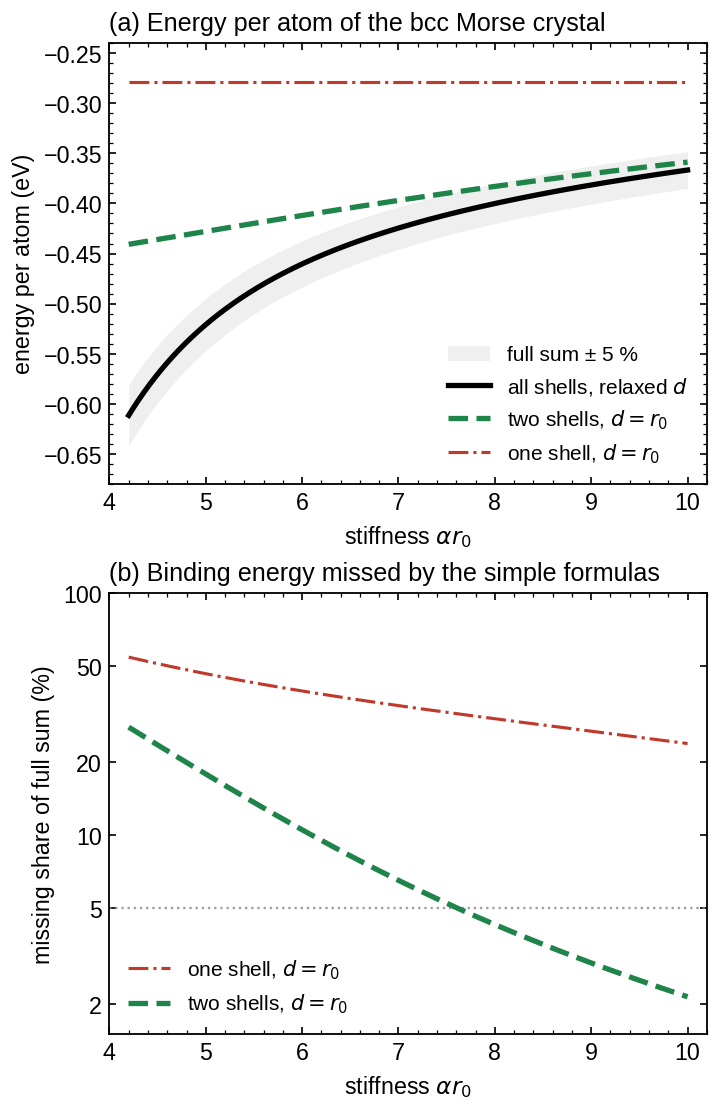

**Need.** A fitting code screens Morse pair potentials with stiffness $\alpha r_0$ from 6 to 10, where $r_0$ is the pair-minimum distance and $1/\alpha$ the decay length. For each it needs the energy per atom of a model bcc crystal, within 5 % of the full lattice sum at relaxed neighbour distance $d$. Half a percentage point must stay in reserve. Where can a closed formula with $d=r_0$ replace the sum?

**Choice of formula.** In panel (b), the one-shell line stays far above the dotted 5 % limit over the whole range. The second bcc shell, with six atoms only 15 % farther out than the first eight, has to be kept. The two-shell formula is therefore the simplest candidate.

**Choice of range.** Follow the green dashed line to its crossing with the dotted one. A switch placed there would have no reserve, so move it right to $\alpha r_0=8$. The missing share is now about 4.3 %, a margin of 0.7 percentage points, and it keeps shrinking up to 10.

**Would a third shell extend the range?** Test it at $\alpha r_0=7$, where the two-shell formula misses about 6.5 %. The third shell, at $1.633\,r_0$, adds six bonds per atom. With well depth $\varepsilon=0.0698$ eV, they contribute about

$$6\times 2\varepsilon\,e^{-0.633\times 7}\approx 0.010\ \text{eV}.$$

The full sum in panel (a) is about $-0.425$ eV there, so this term recovers 2.3 percentage points. The missing share falls to about 4.2 %, a margin of 0.8 points. The formula stays closed, with no search for the relaxed $d$.

**Decision.** Use the two-shell formula for $8\le\alpha r_0\le 10$, add the third-shell term from 7 up to 8, and keep the full relaxed sum from 6 up to 7. Use these energies only for a lattice held in the bcc arrangement: throughout the accepted range its shear modulus $C'$ is negative, so the free crystal would shear away from bcc.

The run behind this needed 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
